# Haven ratio from jump mechanism and correlation factor

## Statement

**Conventions.** A cubic crystal of volume $V$ contains $N$ mobile ions per volume, each of charge $q$. Displacements are measured relative to the host lattice, which is at rest. $D^*$ is the diffusion coefficient of a tracer that is chemically identical with the mobile ions. The charge diffusion coefficient and the Haven ratio are

$$D_\sigma=\frac{\sigma k_BT}{Nq^2},\qquad H_R=\frac{D^*}{D_\sigma},$$

where $\sigma$ is the ionic conductivity. If an ion makes $w$ jumps of length $r$ per time, its correlation factor $f$ is defined by $D^*=f\,wr^2/6$.

**Displacement form.** With $\Delta\mathbf r_i$ the displacement of ion $i$ in a long time $t$,

$$\frac1{H_R}=1+\frac{\sum_{i\ne j}\langle\Delta\mathbf r_i\cdot\Delta\mathbf r_j\rangle}{\sum_i\langle|\Delta\mathbf r_i|^2\rangle}.$$

The ratio on the right is the limit for long $t$.

**Mechanism form.** Let each event displace $n$ ions by the same vector of length $r$. Let the rate-weighted sum of the vectors available in each configuration be zero. Then

$$H_R=\frac fn .$$

Two dilute defects give the following values.

| Mechanism | $n$ | $f$ | $H_R$ |
|---|---|---|---|
| Vacancy | 1 | $\dfrac{1+\langle\cos\theta\rangle}{1-\langle\cos\theta\rangle}$ | $f$ |
| Collinear interstitialcy, rock-salt structure | 2 | $2/3$ | $1/3$ |

Here $\theta$ is the angle between successive jumps of a tracer. The vacancy row refers to a cubic Bravais lattice with $z$ equivalent nearest neighbours. If the return currents defined below are shared equally among the bonds, its factor becomes $f=1-2/z$.

## Use on a trajectory with concerted lithium motion

Consider a model electrolyte film for an electrochemical memory cell, with the composition of cubic Li$_7$La$_3$Zr$_2$O$_{12}$. Its lithium density is assumed to be $N=$ 2.5 × 10²² cm$^{-3}$. The simulated temperature is 600 K, and each lithium ion carries one elementary charge. The numbers below are illustrative readings for this model.

Two quantities are averaged over time origins, with $N_{\rm Li}=NV$ ions in the box:

$$A_s(t)=\frac1{N_{\rm Li}}\sum_i\langle|\Delta\mathbf r_i|^2\rangle,\qquad
A_c(t)=\frac1{N_{\rm Li}}\Big\langle\Big|\sum_i\Delta\mathbf r_i\Big|^2\Big\rangle .$$

Between two times in the range where both grow linearly, separated by 1 ns, $A_s$ rises by 60 Å$^2$ and $A_c$ by 150 Å$^2$. A rise divided by six times the interval gives the corresponding diffusion coefficient:

- $D^*=$ 1.00 × 10⁻⁶ cm$^2$/s
- $D_\sigma=$ 2.50 × 10⁻⁶ cm$^2$/s
- $H_R=$ 0.400
- $\sigma=Nq^2D_\sigma/(k_BT)=$ 19.4 S/m

The distinct-ion part of the rise is $A_c-A_s$. Its ratio to the self part is 1.50, and adding 1 gives $1/H_R=$ 2.50. The positive ratio means that displacements of different ions are, in the sum, aligned.

If the events satisfy the premises of the mechanism form, $f=nH_R$. The same readings then correspond to $f=$ 0.400 for $n=1$ and to $f=$ 0.800 for $n=2$. The Haven ratio alone therefore does not determine $n$. If the number of ions displaced per event is counted in the trajectory, $H_R$ then fixes $f$. For this model $H_R$ exceeds the value $1/3$ of the dilute collinear interstitialcy.

Events that displace one ion are compared with events that displace two, through the Haven ratio $H_R=f/n$ plotted against the correlation factor $f$ at fixed $n$. The horizontal line marks the trajectory reading and meets the two mechanism lines at $f=$ 0.400 for $n=1$ and $f=$ 0.800 for $n=2$. The point for the dilute collinear interstitialcy lies on the line for $n=2$, below the reading.

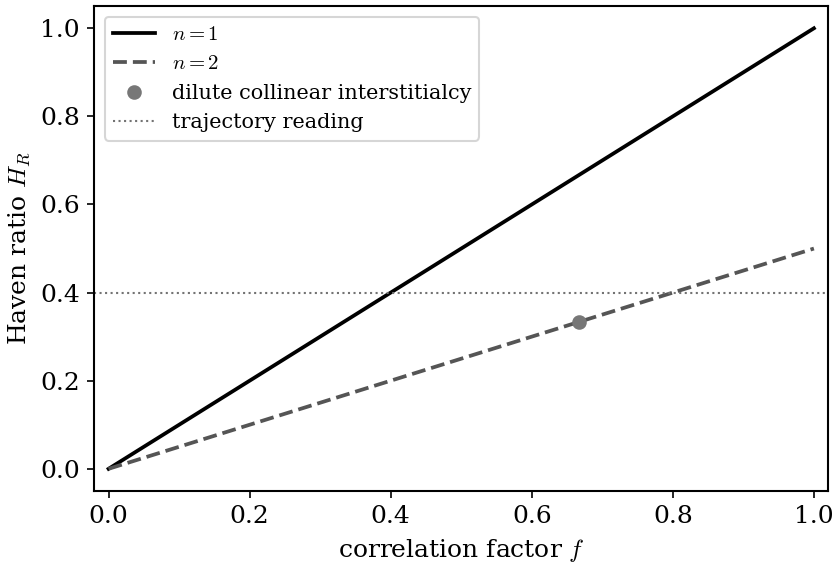

## Derivation A: displacements in equilibrium

### A1. From conductivity to displacement sums

For an isotropic system in the linear regime, the Einstein form of the Green–Kubo relation reads

$$\sigma=\frac{q^2}{6Vk_BT}\lim_{t\to\infty}\frac{d}{dt}\Big\langle\Big|\sum_i\Delta\mathbf r_i\Big|^2\Big\rangle .$$

Inserting this in the definition of $D_\sigma$ gives

$$D_\sigma=\frac1{6NV}\lim_{t\to\infty}\frac{d}{dt}\Big\langle\Big|\sum_i\Delta\mathbf r_i\Big|^2\Big\rangle .$$

The tracer coefficient, averaged over the $NV$ ions, is

$$D^*=\frac1{6NV}\lim_{t\to\infty}\frac{d}{dt}\sum_i\langle|\Delta\mathbf r_i|^2\rangle .$$

The square of the sum consists of the terms $i=j$ and the terms $i\ne j$. Division of $D_\sigma$ by $D^*$ yields the displacement form.

### A2. Events that move several ions

Let $K$ be the number of events per volume and time. An event with vector $\mathbf s$ changes $\sum_i\Delta\mathbf r_i$ by $n\mathbf s$. The available vectors have zero weighted sum in each configuration, so the mean of the next vector is zero whatever the earlier events were. Cross terms between different events vanish, and

$$\Big\langle\Big|\sum_i\Delta\mathbf r_i\Big|^2\Big\rangle=KVt\,n^2r^2,\qquad D_\sigma=\frac{Kn^2r^2}{6N}.$$

Each event contains $n$ ion jumps, so $w=nK/N$ and $D^*=f\,nKr^2/(6N)$. The quotient is $H_R=f/n$.

A dilute vacancy moves one ion per event, and its $z$ possible vectors sum to zero with equal rates. Hence $H_R=f$. What remains is to find $f$ for each mechanism.

### A3. Vacancy: the sum over cosines

Let a tracer make $m$ jumps $\mathbf s_1,\dots,\mathbf s_m$. For large $m$,

$$f=\lim_{m\to\infty}\frac{\langle|\sum_i\mathbf s_i|^2\rangle}{mr^2}=1+2\sum_{j=1}^\infty\langle\cos\theta_j\rangle,$$

where $\theta_j$ is the angle between jumps $i$ and $i+j$. Directly after a jump the vacancy occupies the site that the tracer left. In the dilute limit this geometry, and with it the statistics of the next jump, depends on the last jump alone. The jump line is an axis of at least twofold rotation, so the mean of the next jump is parallel to the last one:

$$\langle\mathbf s_{i+1}\rangle=c\,\mathbf s_i,\qquad c=\langle\cos\theta\rangle .$$

Repeating the step gives $\langle\cos\theta_j\rangle=c^j$. The geometric series sums to

$$f=1+\frac{2c}{1-c}=\frac{1+c}{1-c}.$$

### A4. Vacancy: the mean cosine

Place the tracer at the origin and its neighbours at $\mathbf e_k=r\mathbf n_k$, with the vacancy at $\mathbf e_1$. The last jump had direction $-\mathbf n_1$. Let $P_k$ be the probability that this vacancy next exchanges with the tracer from $\mathbf e_k$. An unrelated vacancy arrives with no preferred direction and contributes zero, so

$$c=-\sum_kP_k\,\mathbf n_1\cdot\mathbf n_k .$$

Now consider a free random walk that starts at $\mathbf e_1$ and may pass through the origin. Let $J_k$ be its expected net number of crossings from $\mathbf e_k$ to the origin. The walk in three dimensions is transient, by Pólya's theorem. A walk starting at the origin therefore has a net outflow of one, shared equally by $z$ equivalent bonds. Splitting the free walk at its first arrival at the origin gives

$$J_k=P_k-\frac1z\sum_lP_l .$$

The last term is the same for every $k$, and $\sum_k\mathbf n_k=0$. Therefore

$$c=-\sum_kJ_k\,\mathbf n_1\cdot\mathbf n_k .$$

The outflow from the starting site $\mathbf e_1$ is also shared equally, so $J_1=1/z$. No walk starts at the origin, so $\sum_kJ_k=0$, and the other $z-1$ bonds together carry $-1/z$. If they carry equal parts, then

$$c=-\frac1z-\frac1{z(z-1)}=-\frac1{z-1},\qquad f=1-\frac2z .$$

Here $\sum_{k\ne1}\mathbf n_1\cdot\mathbf n_k=-1$ was used.

### A5. Collinear interstitialcy

In the rock-salt structure the cations form a face-centred cubic lattice with cube edge $a$. An interstitial cation sits at the centre of a small cube of edge $a/2$ and has four cation neighbours, at vectors $\mathbf s$ of length $r=\sqrt3a/4$ in tetrahedral directions. In a collinear event the interstitial ion at $v$ moves to the regular site $m=v+\mathbf s$, and the ion from $m$ moves to $v'=v+2\mathbf s$. Both ions move by $\mathbf s$, so $n=2$. The four vectors at each interstitial site sum to zero and have equal rates.

The interstitial positions linked by such events form a diamond network. Each bond of this network has a regular cation at its centre. Two events displace the defect by a vector such as $(0,a,a)$ or return it. The equivalent corners around one cation differ by vectors such as $(0,a/2,a/2)$. The defect thus cannot reach a second of the four lines through the same cation, and it can meet a given cation along one line.

A tracer alternates between two kinds of jump. After a jump from a regular to an interstitial site it is itself the interstitial ion. Its next four directions are equally likely, and the mean of the next jump is zero.

After a jump by $\mathbf s$ from $v$ to $m$, the defect is at $v'$. The tracer moves back by $-\mathbf s$ if the next crossing of the bond goes from $v'$ to $v$, with probability $P_-$. It moves on by $+\mathbf s$ if that crossing goes from $v$ to $v'$, with probability $P_+$. Unrelated defects contribute zero, so the mean cosine for this pair of jumps is $c_I=P_+-P_-$.

For a defect starting at $v'$, the expected net number of crossings toward $v$ is $1/4$, because four equivalent bonds share the outflow. After a first crossing to $v$, the expected later net number in the same direction is $-1/4$. After a first crossing to $v'$, it is $+1/4$. Hence

$$\frac14=P_-\Big(1-\frac14\Big)+P_+\Big(-1+\frac14\Big)=\frac34(P_--P_+),\qquad c_I=-\frac13 .$$

Among $m$ jumps there are $m/2$ correlated pairs, each adding $2c_Ir^2$ to the mean square displacement. All other cross terms vanish. Thus

$$f=1+c_I=\frac23,\qquad H_R=\frac f2=\frac13 .$$

## Derivation B: stationary currents under applied forces

This route calculates the response to a field and to a tracer gradient. It uses neither the Green–Kubo relation nor successive-jump cosines.

### B1. Charge current in a field

A uniform field $\mathbf E$ does the work $nq\mathbf E\cdot\mathbf s$ in an event with vector $\mathbf s$. With the saddle point halfway along the path, the event rate is multiplied to first order by $1+nq\mathbf E\cdot\mathbf s/(2k_BT)$.

The field may also change the occupation of configurations. That change does not contribute to the current in first order, because the unperturbed rate-weighted vectors sum to zero in each configuration. The current density is therefore

$$\mathbf j=K\Big\langle nq\,\mathbf s\,\frac{nq\,\mathbf E\cdot\mathbf s}{2k_BT}\Big\rangle=\frac{Kn^2q^2r^2}{6k_BT}\mathbf E .$$

The last step uses the cubic average $\langle s_\alpha s_\beta\rangle=\delta_{\alpha\beta}r^2/3$. It follows that $D_\sigma=Kn^2r^2/(6N)$. The definition of $f$ together with $w=nK/N$ again gives $H_R=f/n$.

### B2. Tracer current carried by vacancies

Impose a small uniform gradient $\mathbf g$ of the tracer fraction, measured from its value at the coordinate origin. Let a vacancy exchange with each neighbour at rate $\nu$, and let $x_v$ be the vacancy fraction. Given a vacancy at $v$, write the tracer fraction at site $x$ as

$$Q_v(x)=\mathbf g\cdot x+\varphi(x-v).$$

The function $\varphi$ is linear in $\mathbf g$, odd under inversion, and vanishes at large distance. Rotation symmetry about a bond gives $\varphi(\mathbf e)=-b\,\mathbf g\cdot\mathbf e$ for each neighbour vector $\mathbf e$, with one number $b$. Set $\varphi(0)=0$ and define

$$(L\varphi)(y)=\sum_k[\varphi(y-\mathbf e_k)-\varphi(y)].$$

In the stationary state $L\varphi=0$ at sites $y$ other than the neighbours; at $y=0$ this follows from oddness. For $y=\mathbf e$, one way to reach the configuration is that the ion now at $v+\mathbf e$ came from $v$. Stationarity then requires

$$\sum_{\mathbf e_k\ne\mathbf e}[\varphi(\mathbf e-\mathbf e_k)-\varphi(\mathbf e)]+\varphi(-\mathbf e)-\mathbf g\cdot\mathbf e-\varphi(\mathbf e)=0,$$

that is, $(L\varphi)(\mathbf e)=(1-b)\,\mathbf g\cdot\mathbf e$. Let $G$ be the decaying lattice Green function with $LG=-1$ at the origin and zero elsewhere. Then

$$\varphi(y)=-(1-b)\sum_k\mathbf g\cdot\mathbf e_k\,G(y-\mathbf e_k).$$

Evaluation at $\mathbf e_1$ gives $b=(1-b)\lambda$, with

$$\lambda=\sum_k\mathbf n_1\cdot\mathbf n_k\,G(\mathbf e_1-\mathbf e_k).$$

The net tracer current on the bond from $v$ to $v+\mathbf e$ is

$$\nu x_v[Q_{v+\mathbf e}(v)-Q_v(v+\mathbf e)]=-\nu x_v(1-2b)\,\mathbf g\cdot\mathbf e .$$

Summing over bonds gives $D^*=(1-2b)\,z\nu x_vr^2/6$. Since $w=z\nu x_v$,

$$f=1-2b=\frac{1-\lambda}{1+\lambda}.$$

This is the vacancy formula with $\lambda=-\langle\cos\theta\rangle$. The identification follows from A4: for unit rate per bond, $G$ is the expected time spent at a site, so $J_k=G(\mathbf e_k-\mathbf e_1)-G(\mathbf e_1)$.

The estimate $1-2/z$ also follows here. The equation for $G$ at the origin gives $G(0)-G(\mathbf e_1)=1/z$. At $\mathbf e_1$ it makes the remaining differences $G(\mathbf e_1-\mathbf e_k)-G(\mathbf e_1)$ sum to $-1/z$. Equal parts give $\lambda=1/(z-1)$.

For the simple cubic lattice $\lambda=G(0)-G(2\mathbf e_1)$. A Fourier transform and one elementary integration, with $u=2-\cos x-\cos y$, give

$$\lambda=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\frac{\sin^2x}{\sqrt{u(u+2)}}\,dy\,dx .$$

The integral is 0.2098, so $f=$ 0.6531. This lies below the equal-sharing value $2/3$ for $z=6$.

### B3. Tracer current carried by interstitialcies

Use the geometry of A5, and let $\nu$ now be the event rate along each bond of the diamond network. With the defect at $v$, let $U_v$ be the tracer fraction of the interstitial ion and $Q_v(m)$ that of the ion at regular site $m$. Tetrahedral symmetry admits no correction linear in $\mathbf g$ to $U_v$, so $U_v=\mathbf g\cdot v$.

For a fixed site $m$ write $Q_v(m)=\mathbf g\cdot m+\Phi(v)$. Let $v=m-\mathbf s$ and $v'=m+\mathbf s$ be the ends of a bond through $m$. Symmetry about the bond and inversion at $m$ give

$$\Phi(v)=\kappa\,\mathbf g\cdot\mathbf s,\qquad\Phi(v')=-\kappa\,\mathbf g\cdot\mathbf s .$$

When the defect arrives at $v$ from $v'$, the ion now at $m$ was the interstitial ion at $v'$. Its tracer fraction was $U_{v'}=\mathbf g\cdot m+\mathbf g\cdot\mathbf s$. Stationarity at $v$ is therefore

$$\sum_{v''\ne v'}[\Phi(v'')-\Phi(v)]+\mathbf g\cdot\mathbf s-\Phi(v)=0,$$

where $v''$ runs over the other three neighbours of $v$. Including $v'$ in the sum gives

$$\sum_{v''}[\Phi(v'')-\Phi(v)]=-(1+\kappa)\,\mathbf g\cdot\mathbf s .$$

Thus $\Phi$ is the potential on a network of unit conductances, with a source of strength $(1+\kappa)\mathbf g\cdot\mathbf s$ at $v$ and an equal sink at $v'$. A unit source at $v$ sends $1/4$ through each of its four bonds, and a unit sink at $v'$ adds another $1/4$ on the common bond. The potential drop for unit strength is $1/2$, so

$$2\kappa=\frac{1+\kappa}2,\qquad\kappa=\frac13 .$$

The net tracer current from $v$ to $m$, for a defect probability $p$ per interstitial site, is

$$\nu p[U_v-Q_{v'}(m)]=-\nu p(1-\kappa)\,\mathbf g\cdot\mathbf s .$$

With $n_d$ defects per volume, summation over the four segments at each defect site gives

$$D^*=(1-\kappa)\frac{4\nu n_dr^2}{3N}.$$

The event density is $K=4\nu n_d$ and each event contains two ion jumps, so $w=8\nu n_d/N$. Comparison with $D^*=f\,wr^2/6$ gives $f=1-\kappa=2/3$, and B1 with $n=2$ gives $H_R=1/3$.

## What each route assumes

**Both routes** take a cubic crystal at uniform temperature, a host lattice at rest, mobile ions of one charge, and a tracer with the same jump rates as the other ions. The defect results further assume:

- a dilute set of independent defects;
- equal rates for symmetry-equivalent events;
- for vacancies, a cubic Bravais lattice with equivalent nearest-neighbour bonds that are rotation axes;
- for interstitialcies, collinear events alone.

**Derivation A** assumes equilibrium, the Green–Kubo relation, and times long enough for linear growth of the mean squares. Its displacement form needs no jump model, so it applies to a trajectory before events have been identified.

**Derivation B** assumes a field and a tracer gradient small enough for first-order response, and a stationary state. It also places the saddle point midway along the path and lets the field act on each ion with charge $q$. It obtains the mechanism form without fluctuation averages.

The relation $H_R=f/n$ rests in both routes on the zero rate-weighted sum of event vectors. If concerted events in a trajectory violate this premise, successive collective displacements can be correlated, and the displacement form is the one to evaluate.